# Shielding by a hollow dielectric shell: limits and scaling

A hollow dielectric sphere placed in a uniform electric field weakens the field in its hole. This guide finds how that weakening depends on the permittivity and on the wall. At each **Predict** prompt, stop and commit to an answer before reading on.

## 1. The problem and its conventions

A spherical shell with inner radius $a$ and outer radius $b$ stands in vacuum, in a static field that tends to the uniform value $E_0$ along $z$ far away. The shell is linear, isotropic and homogeneous, with real relative permittivity $\epsilon>0$, and there is no free charge. SI units are used. The field in the hole is called $E$, counted positive along $E_0$.

The numerical example is a model alumina shell with $a/b=$ 0.9. Its relative permittivity is an assumed parameter, $\epsilon=$ 10, so the numbers below belong to this model. The applied field is 100 V/m.

## 2. What dimensions alone can say

**Predict.** Both radii are doubled at fixed $E_0$ and $\epsilon$. What happens to $E$?

The quantities are $E$, $E_0$, $a$, $b$, the permittivity of the shell and the permittivity of its surroundings. Their units are built from three independent ones: volt, metre and coulomb. Six quantities therefore leave three dimensionless groups, and

$$\frac{E}{E_0}=\Phi\!\left(\epsilon,\frac ab\right).$$

Doubling both radii leaves $a/b$ alone, so $E$ does not change. There is also no second field with which to compare $E_0$, so $E$ is proportional to $E_0$.

The same argument covers a shell whose hole and exterior are filled with one common dielectric. Then $\epsilon$ stands for the permittivity of the shell divided by that of the filling. This reading gives a meaning to values $\epsilon<1$.

## 3. Finding the function

Try a potential proportional to $\cos\theta$ in each region:

$$\phi=\cos\theta\times\begin{cases}-Er, & r<a\\ -Fr+G/r^2, & a<r<b\\ -E_0r+p/r^2, & r>b.\end{cases}$$

Each piece solves Laplace's equation, and the first describes a uniform field. If the constants can be chosen to meet all boundary conditions, the uniqueness theorem makes this the solution.

Continuity of the potential and of the normal displacement at $r=a$ gives

$$E=F-\frac{G}{a^3},\qquad E=\epsilon\left(F+\frac{2G}{a^3}\right).$$

Solving for the shell constants,

$$F=\frac{2\epsilon+1}{3\epsilon}E,\qquad \frac{G}{a^3}=-\frac{\epsilon-1}{3\epsilon}E.$$

The same two conditions at $r=b$ are

$$E_0-\frac{p}{b^3}=F-\frac{G}{b^3},\qquad E_0+\frac{2p}{b^3}=\epsilon\left(F+\frac{2G}{b^3}\right).$$

**Predict.** Which combination removes the unwanted constant $p$?

Twice the first plus the second does so:

$$3E_0=(\epsilon+2)F+2(\epsilon-1)\frac{G}{b^3}.$$

Insert $F$ and $G/b^3=(a/b)^3\,G/a^3$. The result is

$$\boxed{\frac{E}{E_0}=\frac{9\epsilon}{(2\epsilon+1)(\epsilon+2)-2(a/b)^3(\epsilon-1)^2}}$$

## 4. One product controls the shielding

The denominator looks like a tangle of two parameters. It simplifies with the identity

$$(2\epsilon+1)(\epsilon+2)=2(\epsilon-1)^2+9\epsilon.$$

Define the wall fraction $w$, which is the fraction of the outer sphere's volume occupied by dielectric, and the contrast strength $K$:

$$w=1-\left(\frac ab\right)^3,\qquad K=\frac{2(\epsilon-1)^2}{9\epsilon}.$$

Division by $9\epsilon$ then gives

$$\frac{E}{E_0}=\frac{1}{1+wK}.$$

Geometry and material enter through the single product $wK$. Since $w>0$, and $K>0$ unless $\epsilon=1$, any contrast weakens the field in the hole.

**Predict.** Replace $\epsilon$ by $1/\epsilon$. Does a shell less polarisable than its surroundings strengthen the field in the hole?

It does not. Expanding the square gives

$$K=\frac29\left(\epsilon+\frac1\epsilon-2\right),$$

which is unchanged under $\epsilon\to1/\epsilon$. The two shells shield equally well.

Every curve peaks at $\epsilon=1$ and falls equally on both sides along the logarithmic permittivity axis. The curves give $E/E_0$ from the full formula, each at a fixed ratio $a/b$, including the model value 0.9. The thinner the wall, the wider the range of $\epsilon$ over which the hole field stays close to $E_0$.

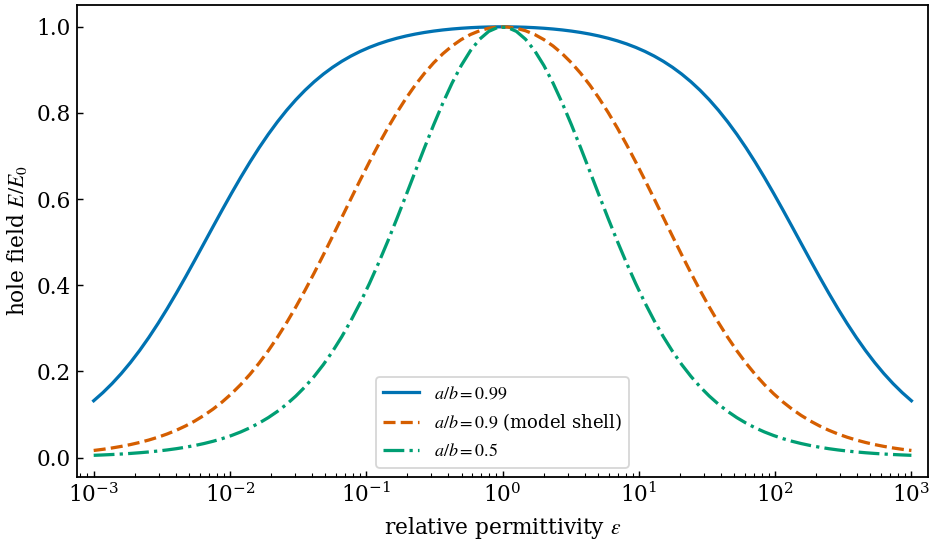

The product also sorts the regimes:

- For $wK\ll1$, $E/E_0=1-wK+(wK)^2-\dots$, which is weak shielding.
- For $wK\gg1$, $E/E_0=1/(wK)-1/(wK)^2+\dots$, which is strong shielding.
- At $wK=1$ the field is halved. This is the crossover used below.

For the model shell, $w=$ 0.271 and $K=$ 1.80, so $wK=$ 0.488. It lies on the weak side of the crossover, with

$E/E_0=$ 0.672, or a hole field of 67.2 V/m.

## 5. Permittivity near one

Write $\epsilon=1+\chi$, where $\chi$ is the susceptibility and $|\chi|\ll1$.

**Predict.** Is the loss of field proportional to $\chi$ or to $\chi^2$?

Expanding the contrast strength gives $K=\tfrac29\chi^2(1-\chi+\dots)$. Hence

$$\frac{E}{E_0}=1-\frac{2w}{9}\chi^2+\frac{2w}{9}\chi^3+O(\chi^4).$$

The linear term is absent, and the surface charges show why. To first order the shell has uniform polarisation $P=\epsilon_0\chi E_0$. Its outer surface carries the charge density $P\cos\theta$. At the centre this produces the field

$$-\frac{P}{2\epsilon_0}\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=-\frac{P}{3\epsilon_0},$$

whatever the radius. On the inner surface the normal pointing out of the dielectric is reversed, so the charge density is $-P\cos\theta$ and the field is $+P/(3\epsilon_0)$. The two contributions cancel. Since the hole field is uniform, cancellation at the centre is cancellation throughout the hole.

Shielding thus begins at second order, where the polarisation responds to the field of the surface charges themselves.

## 6. Very large and very small permittivity

Now hold the wall fraction fixed and let $\epsilon$ grow. Written in powers of $1/\epsilon$,

$$\frac{E}{E_0}=\frac{9}{2w\epsilon}\,\frac{1}{1+\left(\dfrac{9}{2w}-2\right)\dfrac1\epsilon+\dfrac1{\epsilon^2}}.$$

The leading term and its first correction are therefore

$$\frac{E}{E_0}=\frac{9}{2\epsilon\,[1-(a/b)^3]}\left[1-\left(\frac{9}{2w}-2\right)\frac1\epsilon+O(\epsilon^{-2})\right].$$

**Predict.** Is $\epsilon\gg1$ enough to justify the leading term?

The correction supplies the answer. It is small when $\left(\frac{9}{2w}-2\right)\frac1\epsilon\ll1$. The two sides of this comparison are equal at a threshold permittivity, and a thin wall makes this threshold high. For the model geometry the threshold is 14.6, above the assumed permittivity. The leading term gives $E/E_0=$ 1.66, which exceeds one and contradicts the shielding proved in Section 4. Adding the first correction gives −0.765, which has the wrong sign. Here the expansion is being used outside its regime.

The following values keep the same geometry and vary the assumed permittivity.

| $\epsilon$ | $E/E_0$, full formula | $E/E_0$, leading term |
|---:|---:|---:|
| 2 | 0.971 | 8.30 |
| 10 | 0.672 | 1.66 |
| 100 | 0.145 | 0.166 |
| 1000 | 0.0164 | 0.0166 |

The opposite limit needs no new calculation. By the symmetry of Section 4, for $\epsilon\to0$ at fixed $w$,

$$\frac{E}{E_0}=\frac{9\epsilon}{2w}\left[1-\left(\frac{9}{2w}-2\right)\epsilon+O(\epsilon^2)\right].$$

This describes a shell whose permittivity is far below that of the medium filling its hole and exterior.

## 7. Thin walls

Let $\tau=(b-a)/b$ be the wall thickness in units of the outer radius. Then

$$w=1-(1-\tau)^3=\tau^3-3\tau^2+3\tau.$$

At fixed $\epsilon$ and small $\tau$,

$$\frac{E}{E_0}=1-3\tau K+3\tau K(\tau+3\tau K)+O(\tau^3).$$

**Predict.** Which must be small for the linear term to suffice: $\tau$, or $K\tau$?

Both must be. The ratio of the quadratic term to the linear one has magnitude $\tau+3\tau K$. A thin wall with a large contrast can therefore violate the expansion. It is safer to expand $w$ and leave the reciprocal intact:

$$\frac{E}{E_0}\simeq\frac{1}{1+3\tau K(1-\tau)}.$$

This form drops just the cubic term of $w$.

## 8. Thin walls and large permittivity together

**Predict.** Let the wall become thin and the permittivity become large. Is the hole shielded or not?

The question is incomplete, because the order of the limits matters. If $w\to0$ first, $E/E_0\to1$. If $\epsilon\to\infty$ first, $E/E_0\to0$. A definite intermediate answer appears when the product $\lambda=w\epsilon$ is held fixed. Since

$$wK=\frac{2\lambda}{9}\left(1-\frac1\epsilon\right)^2,$$

the expansion at large $\epsilon$ is

$$\frac{E}{E_0}=\frac{1}{1+2\lambda/9}\left[1+\frac{4\lambda/(9\epsilon)}{1+2\lambda/9}+O(\epsilon^{-2})\right].$$

The leading factor joins the unshielded and shielded limits. Its crossover is $2\lambda/9=1$. With the linear term of $w$ from Section 7, this becomes a thickness rule for $\epsilon\gg1$ and $\tau\ll1$:

$$\frac{2\epsilon\,\tau_{1/2}}{3}\simeq1.$$

Doubling the permittivity halves the relative wall thickness needed to halve the field, within those two premises.

## 9. A small hole in a thick wall

At the other end of the geometry, $a/b\to0$ and $w\to1$.

**Predict.** With the outer radius fixed, does the first effect of a finite hole scale as its radius, its area or its volume?

Separate the limiting value:

$$\frac{E}{E_0}=\frac{s_0}{1-c(a/b)^3},\qquad s_0=\frac1{1+K},\qquad c=\frac{K}{1+K}.$$

The leading correction scales as the volume:

$$\frac{E}{E_0}=s_0\left[1+c\left(\frac ab\right)^3+O\!\left(\frac{a^6}{b^6}\right)\right].$$

The limiting value has a simple factorisation,

$$s_0=\frac{3}{\epsilon+2}\times\frac{3\epsilon}{2\epsilon+1}.$$

Both factors come from Section 3. When $(a/b)^3\to0$, the outer boundary gives $F/E_0$, which is the first factor. The inner boundary gives $E/F$, which is the second. The first step lowers the field for $\epsilon>1$, and the second raises it part of the way back.

Since $w<1$ for a shell with a hole, $s_0$ is also a lower bound on $E/E_0$ at a given $\epsilon\ne1$. For the assumed permittivity the bound is 0.357. Thickening the wall cannot take the hole field below that fraction of $E_0$.

## 10. Where the crossovers lie

### Changing the permittivity

Setting $wK=1$ gives

$$\epsilon+\frac1\epsilon=2+\frac{9}{2w}.$$

With $h=\frac{9}{4w}$, the root above one is

$$\epsilon_{1/2}=1+h+\sqrt{h^2+2h},$$

and the other root is its reciprocal. For the model geometry, $\epsilon_{1/2}=$ 18.6. The assumed permittivity is smaller, in agreement with $wK<1$.

**Predict.** Can every dielectric halve the field if its wall is thick enough?

The requirement is $w=1/K$, while a shell with a hole has $w<1$. Hence $K>1$ is necessary. Setting $w=1$ in the formula for the root gives the threshold $\epsilon=$ 6.34. For $\epsilon>1$, a shell at or below this threshold cannot halve the field, whatever its thickness.

For a reduction by a factor $N>1$, replace the condition by $wK=N-1$. The same root formula holds with $h=\frac{9}{4w}(N-1)$. A tenfold reduction at the model geometry requires $\epsilon=$ 151.

### Changing the wall

At fixed $\epsilon$ with $K>1$, the half-field geometry is

$$\left(\frac ab\right)_{1/2}=\left(1-\frac1K\right)^{1/3}.$$

The assumed permittivity gives $a/b=$ 0.763, or $\tau=$ 0.237. The thickness rule of Section 8 gives the smaller value $\tau=$ 0.150. The direction of the discrepancy follows from its two approximations: the linear term of $w$ exceeds $w$, and $2\epsilon/9$ exceeds $K$ for $\epsilon>1$. Both overstate the shielding.

## 11. Local scaling at the model shell

A power law can be assigned locally even between two regimes. Define

$$n_\epsilon=-\frac{\partial\ln(E/E_0)}{\partial\ln\epsilon}
=\frac{(2w/9)(\epsilon-1/\epsilon)}{1+wK}.$$

**Predict.** Should this exponent lie nearer zero or one for weak shielding?

It vanishes at $\epsilon=1$ and tends to one for $\epsilon\to\infty$ at fixed $w$. For $\epsilon>1$ it stays below one, because its denominator minus its numerator is

$$1-\frac{4w}{9}\left(1-\frac1\epsilon\right)>0.$$

The model shell has $n_\epsilon=$ 0.401. To first order, raising its permittivity by one per cent lowers the hole field by 0.401 per cent.

For the wall thickness at fixed $b$ and $\epsilon$, differentiate $w=1-(1-\tau)^3$:

$$n_\tau=-\frac{\partial\ln(E/E_0)}{\partial\ln\tau}
=\frac{3\tau K(1-\tau)^2}{1+wK}.$$

Its value is 0.294. At this point, an equal small relative change in permittivity has the larger effect.

## 12. Choosing an approximation

**Predict.** Before reading the table, choose the expansion best suited to the model shell, with $\tau=$ 0.100 and $\epsilon=$ 10.

| Approximation | $E/E_0$ |
|---|---:|
| Full formula | 0.672 |
| Small $\chi$, through $\chi^2$ | −3.88 |
| Large $\epsilon$ at fixed $w$, leading term | 1.66 |
| Thin wall, $1/(1+3\tau K)$ | 0.649 |
| Thin wall, $1/[1+3\tau K(1-\tau)]$ | 0.673 |
| Fixed $w\epsilon$, leading term | 0.624 |
| Fixed $w\epsilon$, with first correction | 0.671 |
| Small hole, leading term | 0.357 |
| Small hole, with first correction | 0.525 |

The corrected thin-wall form and the corrected form at fixed $w\epsilon$ both agree with the full formula to within one per cent. The small-$\chi$ result is negative, and the large-$\epsilon$ result exceeds one. The model shell has a large permittivity contrast but a small wall fraction, so the product $wK$, rather than $\epsilon$ alone, identifies its regime.